Student: Take a diatomic hydride MH of the kind of CuH, AgH or AuH. How would a relativistic lowering of the metal s level turn into a smaller dipole moment? I want the premises before the formula.

Lecturer: Take two real orthonormal orbitals, a metal s orbital |M⟩ and a hydrogen 1s orbital |H⟩, and put in two electrons that do not interact. Each centre has a point core of charge +e, where e is the elementary charge. The hydrogen core is fixed at z = 0 and the metal core at z = R. The one-electron Hamiltonian h has diagonal elements ε_M and ε_H and off-diagonal element −β, with hopping β > 0. The metal level is the higher one, and we write

Δ = ε_M − ε_H > 0,   S = √(Δ² + 4β²).

We take the coordinate z to be diagonal in this basis:

⟨H|z|H⟩ = 0,   ⟨M|z|M⟩ = R,   ⟨M|z|H⟩ = 0.   (1)

The dipole μ is the z component of the dipole moment, so it is positive when the metal is the positive end.

Student: There is no speed of light anywhere in that.

Lecturer: Relativity enters as a premise about the parameters. Starting from their nonrelativistic values, it lowers ε_M by d at fixed ε_H and shortens the bond by ρ. We also allow the hopping to grow by η:

Δ → Δ − d,   R → R − ρ,   β → β + η.

The dipole reduction D is the nonrelativistic dipole minus the relativistic one, to first order in d, ρ and η. With δ denoting a first-order change, D = −δμ.

First derivation: counting charge in the wavefunction

Lecturer: Write two orthonormal combinations with a mixing angle θ:

|ψ⟩ = sin θ |M⟩ + cos θ |H⟩,
|χ⟩ = cos θ |M⟩ − sin θ |H⟩.

The element of h between them is

⟨χ|h|ψ⟩ = (Δ/2) sin 2θ − β cos 2θ.

They are eigenstates when it vanishes, that is, when

Δ sin 2θ = 2β cos 2θ.   (2)

Choose the solution with cos 2θ = Δ/S and sin 2θ = 2β/S.

Student: Reversing both signs solves (2) as well. How do you know you haven't picked the antibonding orbital?

Lecturer: Evaluate its energy:

⟨ψ|h|ψ⟩ = (ε_M + ε_H)/2 − (Δ/2) cos 2θ − β sin 2θ.

With my choice the last two terms add up to −S/2, while for |χ⟩ they change sign. So |ψ⟩ is the lower state, and it takes both electrons with opposite spins. The metal then holds 2 sin²θ electrons against a core charge of +e. Its net charge is qe, where the transferred charge q is

q = 1 − 2 sin²θ = cos 2θ = Δ/√(Δ² + 4β²).   (3)

By (1), each electron has mean position R sin²θ. The cores contribute eR to the dipole and the electrons −2eR sin²θ, which gives

μ = qeR.   (4)

Student: But a deeper metal level binds electrons more strongly. Why shouldn't that make the bond more polar?

Lecturer: By (3), the levels enter through their difference. The metal level lies above the hydrogen level, so lowering it narrows the difference and draws charge back to the metal. To find how much, vary (2) with δΔ = −d and δβ = η:

−d sin 2θ + 2(Δ cos 2θ + 2β sin 2θ) δθ = 2η cos 2θ.

The bracket equals S. Inserting the sine and cosine gives

δθ = (βd + Δη)/S².

From q = cos 2θ it follows that

δq = −2 sin 2θ δθ = −(4β²d + 4βΔη)/S³.

Finally, (4) gives δμ = eR δq − qeρ, and so

D = 4eRβ²d/S³ + qeρ + 4eRβΔη/S³.   (5)

At fixed hopping, η = 0, this is

D = eRd · 4β²/(Δ² + 4β²)^(3/2) + qeρ.   (6)

The first term is the level term: less charge is transferred across the original distance. The second is the contraction term: the original charge is separated by a shorter distance. Both are positive for positive d and ρ, so both reduce the dipole.

Second derivation: the energy in an electric field

Student: All of that rests on squaring coefficients and assigning electrons to atoms. Can you get the result without a wavefunction?

Lecturer: Yes. Apply a uniform field F along +z with the cores held fixed, and define the dipole through the ground-state energy E:

μ = −∂E/∂F at F = 0.

An electron at z gains the energy +eFz and a core gains −eFz. By (1), the metal level becomes ε_M + eFR, while ε_H and β stay as they were. The cores add −eFR, together with their mutual repulsion U, which does not depend on F. The orbital energies λ solve the secular equation

(ε_M + eFR − λ)(ε_H − λ) − β² = 0.

Define X = Δ + eFR and W = √(X² + 4β²). The two roots are

λ = (ε_M + eFR + ε_H ± W)/2.

Put two electrons in the lower root and add the energy of the cores. The terms +eFR and −eFR cancel, leaving

E(F) = ε_M + ε_H + U − W.   (7)

Since ∂W/∂F = eRX/W, the dipole is μ = eRΔ/S. If we now define q as μ/(eR), we have recovered (3) without counting any electrons.

Student: And now you will differentiate the same q as before, which is the first derivation again.

Lecturer: I will take the relativistic change of the energy first, at finite field, and extract the dipole afterwards. Under the three shifts, ε_M changes by −d and X changes by

δX = −d − eFρ.

Also δW = (X δX + 4βη)/W. Equation (7) then gives

δE(F) = −d + δU + (X/W)(d + eFρ) − 4βη/W.   (8)

Because W ≥ 2β > 0, the energy is smooth in the field and in the parameters, and the two differentiations can be interchanged. Hence D = −δμ = ∂(δE)/∂F at F = 0. The terms −d and δU do not contain F and drop out. For the others we need

∂(X/W)/∂F = 4eRβ²/W³,
∂(1/W)/∂F = −eRX/W³.

At zero field X = Δ and W = S. The term in d contributes 4eRβ²d/S³. The term in ρ already carries a factor F, so it contributes eρΔ/S. The term in η contributes 4eRβΔη/S³. Their sum is

D = 4eRβ²d/S³ + eρΔ/S + 4eRβΔη/S³,

which is (5), and it becomes (6) for η = 0.

Student: Does this route tell me anything the first did not?

Lecturer: It identifies the coefficient of d. The polarizability of the model along the bond is

α = −∂²E/∂F² = 4e²R²β²/S³ at F = 0,

so the level term equals αd/(eR). The level difference and the field enter W through the combination Δ + eFR. Lowering the metal level by d therefore changes the dipole as a field F = −d/(eR) would.

The size of the terms

Student: You dropped η to reach (6). If the hopping depends on distance, you cannot shorten the bond and leave it fixed.

Lecturer: Then you must use (5). Divide it by μ = qeR and use 1 − q² = 4β²/S²:

D/μ = (1 − q²) d/Δ + ρ/R + (1 − q²) η/β.   (9)

Suppose the hopping varies as exp(−κR), with a decay constant κ. To first order η = κβρ, and the ratio of the hopping term to the contraction term is (1 − q²)κR. This ratio does not contain ρ, so making the contraction small does not remove the hopping term relative to it. Fixed hopping is a separate premise of (6).

Student: Put in numbers, then.

Lecturer: Take a model hydride with the assumed values Δ = 3 eV, β = 2 eV and R = 1.6 Å. Then S = 5 eV, q = 0.600 and the nonrelativistic dipole is 4.61 debye. Give it three assumed pairs of shifts of increasing strength, and evaluate (6) at fixed hopping.

Case A has d = 0.2 eV and ρ = 0.02 Å. The level term is 0.197 debye, the contraction term is 0.0576 debye, and D = 0.254 debye.

Case B has d = 0.5 eV and ρ = 0.06 Å. The level term is 0.492 debye, the contraction term is 0.173 debye, and D = 0.665 debye.

Case C has d = 1.5 eV and ρ = 0.2 Å. The level term is 1.48 debye, the contraction term is 0.576 debye, and D = 2.05 debye.

The level term is the larger one in each case. If we let the hopping vary, with an assumed κ = 1 Å⁻¹, the ratio (1 − q²)κR is 1.02, so the hopping term is about as large as the contraction term.

Student: May I read A, B and C as copper, silver and gold?

Lecturer: No, these numbers belong to the model and its assumed parameters. Equation (5) compares one molecule with itself, with and without the relativistic shifts. A comparison of CuH, AgH and AuH requires Δ, β and R for each molecule as well as its shifts, because each of these enters the dipole.

Student: In case C you lower the level by half of Δ. Why should I trust first order there?

Lecturer: We can check it, since (3) and (4) also hold for the shifted parameters. At fixed hopping the finite reduction is

D_fin = eRΔ/S − e(R − ρ)(Δ − d)/√((Δ − d)² + 4β²).   (10)

Expanding in d and ρ gives (6) at first order, and at second order it adds

6eRβ²Δd²/S⁵ − 4eβ²dρ/S³.

The positive term arises because the slope of q against Δ steepens as Δ falls. The negative term arises because the returning charge moves across a bond that is already shorter. Equation (10) gives 0.259, 0.691 and 2.25 debye for A, B and C. The first-order values fall short of these by 1.8, 3.8 and 8.8 percent.

The dipole reduction D is plotted here against d at fixed hopping, with Δ = 3 eV, β = 2 eV, R = 1.6 Å and the contraction held at the value of case C, ρ = 0.2 Å. At d = 0 only the contraction term remains, while the level term grows linearly and overtakes it well before case C is reached. The finite reduction (10) stays close to the first-order line (6) at small d and rises increasingly above it as d becomes comparable to Δ.

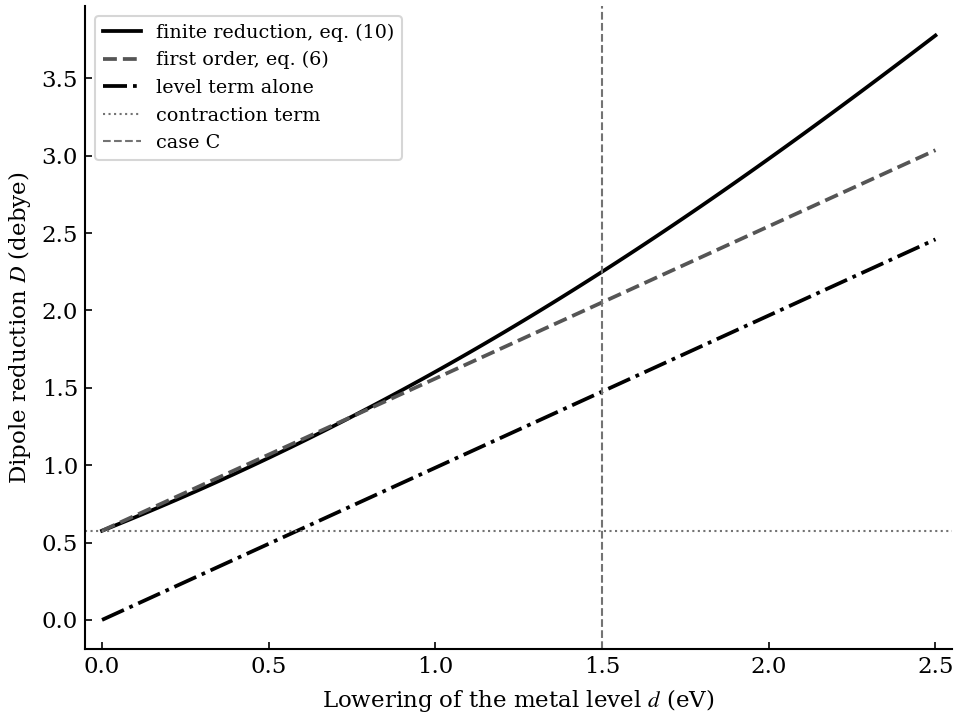

What each route assumes

Student: The two routes agree. Doesn't that prove the result?

Lecturer: It checks the algebra, and the premises need separate attention. The first route defines the dipole as an expectation value in the ground state at zero field. It assumes that this state is one doubly occupied orbital. It uses orthonormality to split the two electrons into two atomic populations with no overlap term, and it uses (1) to turn those populations into a dipole.

The second route defines the dipole as a derivative of the energy and needs no populations. It assumes that the cores and the two basis orbitals stay fixed while the field varies, and that the field shifts the levels without changing the hopping. It uses orthonormality in the form of the secular equation. It uses the absence of electron interaction when it takes the electronic energy to be twice the lower root.

Student: Then why must two different definitions give the same dipole?

Lecturer: By the Hellmann–Feynman theorem. For a normalized nondegenerate eigenstate in a basis that does not depend on F, the derivative ∂E/∂F equals the expectation value of the derivative of the Hamiltonian. That derivative is minus the dipole operator. The ground state is nondegenerate here because the two orbital energies differ by W > 0.

Student: So if a shared premise were wrong, they could still agree.

Lecturer: Yes, and we can show it by changing (1). Let ⟨M|z|H⟩ = w instead of zero. In the first route the mean position of each electron gains w sin 2θ, so the dipole gains −2ew sin 2θ = −4ewβ/S. In the second route the field now changes the hopping from β to β − eFw, and differentiating (7) gives the same addition. Both routes then yield

μ = e(RΔ − 4wβ)/S,

which differs from (4), so their agreement cannot establish that w vanishes.

Equation (5) thus holds for two noninteracting electrons in two orthonormal orbitals, with point cores and the position matrix (1), to first order in d, ρ and η. Equation (6) holds under the same premises when the hopping is also unchanged.